Working notes: is the anharmonic correction to hot GaCl linear in T?

1. The result and the assumption

I write k for Boltzmann's constant, β = 1/kT, n = v + 1/2 and j = J(J+1). All spectroscopic constants are energies, and energy is measured from the minimum of the potential. The levels of the diatomic are

E = w n − w xe n² + B j − D j² − α n j + cubic and higher terms in n and j.

In the classical limit the sum over levels becomes ∫∫ exp(−βE) dn dj, with both variables running from zero. The terms w n + B j alone give the harmonic, rigid reference q₀ = (kT)²/(wB). Relative to it, with P = w xe n² + D j² + α n j,

q/q₀ = ⟨exp(βP − β × cubic and higher terms)⟩,

where the average uses the weight exp[−β(w n + B j)]. This weight gives ⟨n²⟩ = 2(kT/w)², ⟨j²⟩ = 2(kT/B)² and ⟨n j⟩ = (kT)²/(wB). Keeping first order gives

δ ln q = kT [2xe/w + 2D/B² + α/(Bw)].

The assumption I examine is that δ ln q may be cut after the term linear in T. It enters in three places:
(a) exp(βP) is replaced by 1 + βP;
(b) ln(1 + x) is replaced by x;
(c) the cubic terms of E are dropped.

All three cuts discard terms of the same order. The square of βP averages to order (kT)², and so does β times a cubic term, since β(kT)³ = (kT)². Repairing (a) and (b) while leaving (c) alone would therefore give an incomplete T² term. I need a potential that fixes all the constants together.

2. A model that keeps every T² term

I keep the classical limit and a single electronic state, and take a Morse potential for GaCl:

V(r) = De (1 − exp[−a(r − re)])².

The assumed parameters are De = 5 eV, a = 1.1 Å⁻¹ and re = 2.2 Å. The atomic masses are 69.7 amu for Ga and 35.5 amu for Cl, with reduced mass μ. Every number for GaCl below belongs to this model. Two dimensionless groups will matter:

λ = a re = 2.42
t = kT/De = 0.0224 at 1300 K.

Integrating the classical partition function over momenta leaves the factor ∫ r² exp(−βV) dr. In the reference, r² is replaced by re² and V by its quadratic part De a²(r − re)². The momentum factors, and with them μ and ħ, cancel in the ratio.

Now I set y = 1 − exp[−a(r − re)]. Then βV = y²/t exactly, r/re = 1 − ln(1 − y)/λ, and a dr = dy/(1 − y). The ratio becomes

q/q₀ = (πt)^(−1/2) ∫ f(y) exp(−y²/t) dy,
f(y) = [1 − ln(1 − y)/λ]² / (1 − y).

I count as molecules the pairs with |y| ≤ 4/5, which excludes separated atoms. At the edges of this window the Gaussian factor is exp[−16/(25t)] = 3.93 × 10⁻¹³. Extending the Gaussian moments of the Taylor terms to infinity changes them by amounts that vanish faster than any power of t as t → 0.

3. The first correction

The odd powers of y integrate to zero. The even coefficients I need are

f₂ = 1 + 3/λ + 1/λ²
f₄ = 1 + 25/(6λ) + 35/(12λ²).

With ⟨y²⟩ = t/2 and ⟨y⁴⟩ = 3t²/4,

q/q₀ = 1 + f₂t/2 + 3f₄t²/4 + O(t³).

Taking the logarithm gives

δ ln q = c₁t + c₂t² + O(t³),
c₁ = f₂/2,
c₂ = 3f₄/4 − f₂²/8
   = 5/8 + 19/(8λ) + 13/(16λ²) − 3/(4λ³) − 1/(8λ⁴).

The term c₂t² is the first correction when the assumption is dropped.

4. Does the linear term agree with the spectroscopic formula?

I get the constants from the same potential.

Vibration. For an orbit of energy εDe without rotation, put y = √ε sin θ. The time element is proportional to dθ/(1 − √ε sin θ), so the period is 1/√(1 − ε) times the harmonic one. Hence dE/dn = w√(1 − ε), with w = ħa√(2De/μ). Integrating from n = 0 gives E = w n − w²n²/(4De), so xe = w/(4De).

Centrifugal distortion. The rotational energy B j (re/r)² has slope −2Bj/re at re. Against the force constant 2De a² this slope lowers the minimum by B²j²/(De λ²), so D = B²/(De λ²).

Coupling. To first order in j, the rotational energy is B j times the orbit average of (re/r)². With the time weight above, that average is 1 − 3ε(λ − 1)/(2λ²) + O(ε²). To leading order ε = wn/De, so α = 3Bw(λ − 1)/(2De λ²).

For the GaCl model these relations give:

w = 374 cm⁻¹
w xe = 0.867 cm⁻¹
B = 0.148 cm⁻¹
D = 9.28 × 10⁻⁸ cm⁻¹
α = 5.00 × 10⁻⁴ cm⁻¹

(each energy divided by hc). Inserting the three relations into the spectroscopic formula gives

t [1/2 + 2/λ² + 3(λ − 1)/(2λ²)] = (t/2)(1 + 3/λ + 1/λ²) = c₁t.

The two routes agree, so c₂t² is an addition to the original result and does not redefine its linear term.

5. Size at 1300 K

The coefficients are c₁ = 1.21 and c₂ = 1.69. They give

linear term: c₁t = 0.0270
first correction: c₂t² = 8.48 × 10⁻⁴
ratio of correction to linear term: 3.14 %.

The correction is positive, so the linear formula understates δ ln q in this model. It is less than one twentieth of the linear term.

As a check on the cut after t², I integrate f(y) exp(−y²/t) numerically over the window. This gives δ ln q = 0.02791, against 0.02785 from the two terms. What remains is less than a tenth of c₂t².

The ratio c₂t/c₁ grows in proportion to T:

T / K | c₁t | c₂t² | ratio / %
1000 | 0.0208 | 5.02 × 10⁻⁴ | 2.41
1300 | 0.0270 | 8.48 × 10⁻⁴ | 3.14
1600 | 0.0332 | 0.00128 | 3.86

If I allow the second term to reach 5 % of the first, the limit is T = (5/100) c₁De/(c₂k) = 2070 K for these parameters. At fixed λ and T, the correction varies as 1/De², so halving the assumed well depth would multiply c₂t² by four.

The excess over the linear term grows with T, and the full integral lies above the straight line of c₂t², so it reaches 5 % at a lower temperature than the second term alone does. Plotted is the part of δ ln q beyond c₁t, as a percentage of c₁t, from the numerical integral over the window and from c₂t² alone, with De = 5 eV, a = 1.1 Å⁻¹ and re = 2.2 Å held fixed.

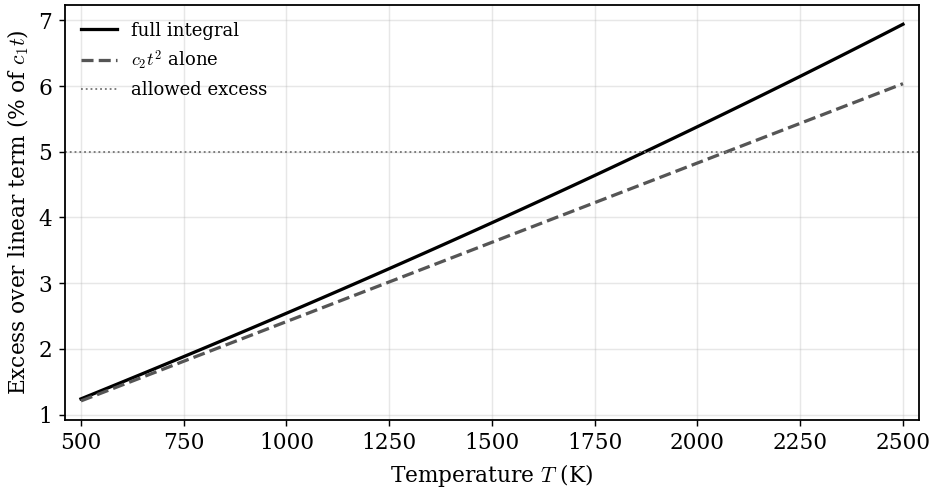

6. What changes in G, S and Cp

The reference gas has the same translational and electronic factors and the same standard pressure. Hence δG = −RT δ ln q, and δS = −d(δG)/dT at fixed pressure. With t proportional to T,

δG = −RT (c₁t + c₂t²)
δS = R (2c₁t + 3c₂t²)
δCp = T d(δS)/dT = R (2c₁t + 6c₂t²).

The relation δS = 2R δ ln q thus belongs to the linear term. The quadratic term carries a factor 3. At 1300 K I find:

δG: linear part −292 J/mol, correction −9.16 J/mol
δS: linear part 0.449 J/(mol K), correction 0.0211 J/(mol K)
δCp: linear part 0.449 J/(mol K), correction 0.0423 J/(mol K).

Relative to its own linear part, the correction is 3.14 % in G, 4.71 % in S and 9.42 % in Cp. Each temperature derivative gives more weight to the higher power of T, so a heat capacity tests the assumption more severely than a Gibbs energy does.

For a transport equilibrium I take

Ga(l) + HCl(g) ⇌ GaCl(g) + ½ H₂(g).

Its equilibrium constant is proportional to q of GaCl. With the data of the other species held fixed, adding the quadratic term multiplies the constant by exp(c₂t²), an increase of 0.0848 %. At fixed activity of Ga and fixed pressures of HCl and H₂, the ideal-gas equilibrium pressure of GaCl rises by the same fraction.

7. Can I get the T² term from the three constants alone?

The tempting shortcut is to repair cuts (a) and (b) and leave (c). The second-order term is then half the variance of βP. I write n = (kT/w)X and j = (kT/B)Z, where X and Z are independent with weight exp(−X − Z). Then

βP = t [X²/4 + Z²/λ² + 3(λ − 1)XZ/(2λ²)],

and half its variance is c₃t², with

c₃ = 5/8 + 3/(2λ) + 15/(8λ²) − 3/(4λ³) + 59/(8λ⁴).

The full coefficient differs from this by

c₂ − c₃ = 7/(8λ) − 17/(16λ²) − 15/(2λ⁴).

This difference is the contribution of the cubic terms in n and j. The pure vibrational part, 5/8, is the same in both coefficients because the Morse energy without rotation stops at n².

For the GaCl model c₃ = 1.73, against c₂ = 1.69. The shortcut comes close, but the reason is a cancellation: c₂ − c₃ changes sign at λ = 2.54, and the model has λ = 2.42. The agreement therefore depends on the value of λ and does not justify dropping the cubic terms for another molecule.

My entry for the GaCl model is therefore δ ln q = c₁t + c₂t², with the second term evaluated from the whole potential and its own factors of 3 in δS and 6 in δCp.